Dear colleague,

Take a model of Pb underpotential deposition on Ag(111): identical sites, a fractional coverage $\theta$, and a mean-field lateral interaction $g$, negative for attraction. I assume equilibrium at every electrode potential $E$, a fixed Pb²⁺ activity, and no current except that of Pb deposition, counted positive. All results belong to this model.

**Problem.** Assume $z$ = 2 electrons per atom and a site density $\Gamma$ = 1.5 × 10⁻⁵ mol/m². At $T$ = 298 K you sweep the potential downward at $v=-dE/dt$ = 10 mV/s. As a made-up reading, the peak has a full width at half height $\Delta E$ = 5 mV.

(a) Find $g$.

(b) Find the peak's height and position, and compare with $g=0$.

(c) Find the critical $g$, and the coverage jump if the same layer, with $E_0$ and $\Gamma$ unchanged, instead had an assumed $g$ = −5.

**Isotherm and current.** With the gas constant $R$ and Faraday constant $F$, define $V_T=RT/(zF)$ and $x=-(E-E_0)/V_T$, where $E_0$ is the potential of half coverage at $g=0$. The model's grand potential per mole of sites, in units of $RT$, is

$$\phi=\theta\ln\theta+(1-\theta)\ln(1-\theta)+\tfrac12 g\theta^2-x\theta .$$

Setting $d\phi/d\theta=0$ gives the Frumkin isotherm,

$$\frac{\theta}{1-\theta}\,e^{g\theta}=e^{x}.$$

With $y=2\theta-1$ it becomes

$$x-\frac g2=2\,\mathrm{artanh}\,y+\frac{gy}{2},\qquad \frac{dx}{d\theta}=\frac{d^2\phi}{d\theta^2}=\frac{4}{1-y^2}+g .$$

For $g>-4$ this derivative is positive, so each potential has one equilibrium coverage. The full layer carries the charge $Q=zF\Gamma$ per area, and $dx/dt=v/V_T$, so the current density is

$$j=Q\frac{d\theta}{dt}=\frac{Qv/V_T}{4/(1-y^2)+g}.$$

It is largest at $y=0$:

$$j_p=\frac{z^2F^2\Gamma v}{RT(4+g)},\qquad E_p=E_0-\frac{gV_T}{2}.$$

Half height requires $4/(1-y^2)+g=2(4+g)$, which holds at $y=\pm y_h$. The difference in $x$ between these points gives the width:

$$y_h=\sqrt{\frac{4+g}{8+g}},\qquad \frac{\Delta E}{V_T}=4\,\mathrm{artanh}\,y_h+g\,y_h .$$

The last expression has the derivative $y_h+2(4+g)\,dy_h/dg>0$ with respect to $g$, so your width fixes $g$ uniquely.

**(a)** Here $V_T$ = 12.8 mV, and $\Delta E/V_T$ = (5 mV)/(12.8 mV) = 0.389. Solving the width equation numerically gives $y_h$ = 0.397 and **$g$ = −3.25**.

**(b)** The charge is $Q$ = 2.89 C/m², and $4+g$ = 0.748. Hence

$j_p$ = (2.89 C/m²)(10 mV/s)/[(12.8 mV)(0.748)] = **3.01 A/m²**.

The peak lies 20.9 mV positive of $E_0$.

At $g=0$ it lies at $E_0$, with height 0.564 A/m². Then $y_h=1/\sqrt2$, and the width is 3.53 $RT/(zF)$ = 45.3 mV. Attraction makes your peak 5.35 times as high and narrows it by a factor of 9.05.

The potential, measured from $E_0$, is varied in the plot, which shows the current density $j$ for your $g$ = −3.25 and for $g=0$, both at $T$ = 298 K and $v$ = 10 mV/s. Sweeping downward, from right to left, you meet the tall, narrow peak of the attracting layer 20.9 mV before the broad maximum of $g=0$. The full area under each curve is the same, $Qv$, because the interaction does not change the charge of the complete layer.

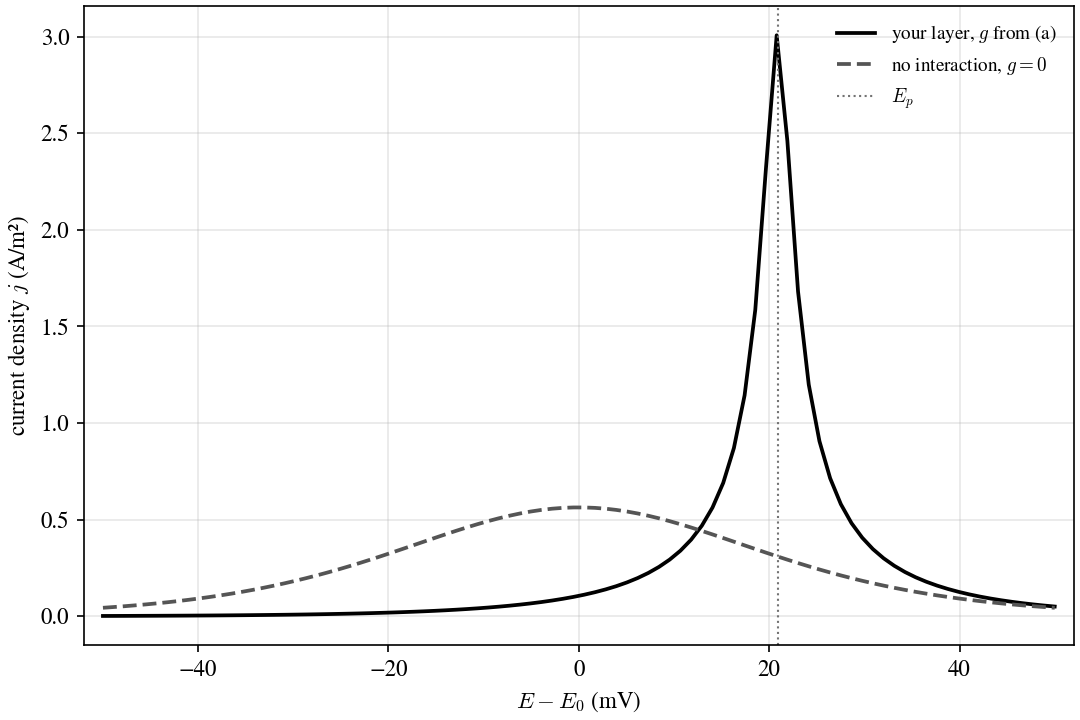

**(c)** As $g$ falls to $-4$, $j_p$ diverges and the width vanishes: **$g=-4$ is the critical interaction**. Your layer would reach it with an attraction 1.23 times as strong.

For $g<-4$ the curvature of $\phi$ is negative around $y=0$. At $x=g/2$, $\phi$ is even in $y$ and has two equal minima at $\pm y_c$, where the isotherm gives

$$y_c=\tanh(-g\,y_c/4),\qquad y_c>0 .$$

Changing $x$ adds $-(x-g/2)\theta$ to $\phi$ and favours one minimum. The equilibrium coverage therefore jumps by $y_c$ as $x$ passes $g/2$, a first-order transition.

For $g$ = −5, the root is $y_c$ = 0.710. At 32.1 mV positive of $E_0$ the coverage jumps **from 0.145 to 0.855**, and you collect the charge $Qy_c$ = 2.06 C/m² at that single potential.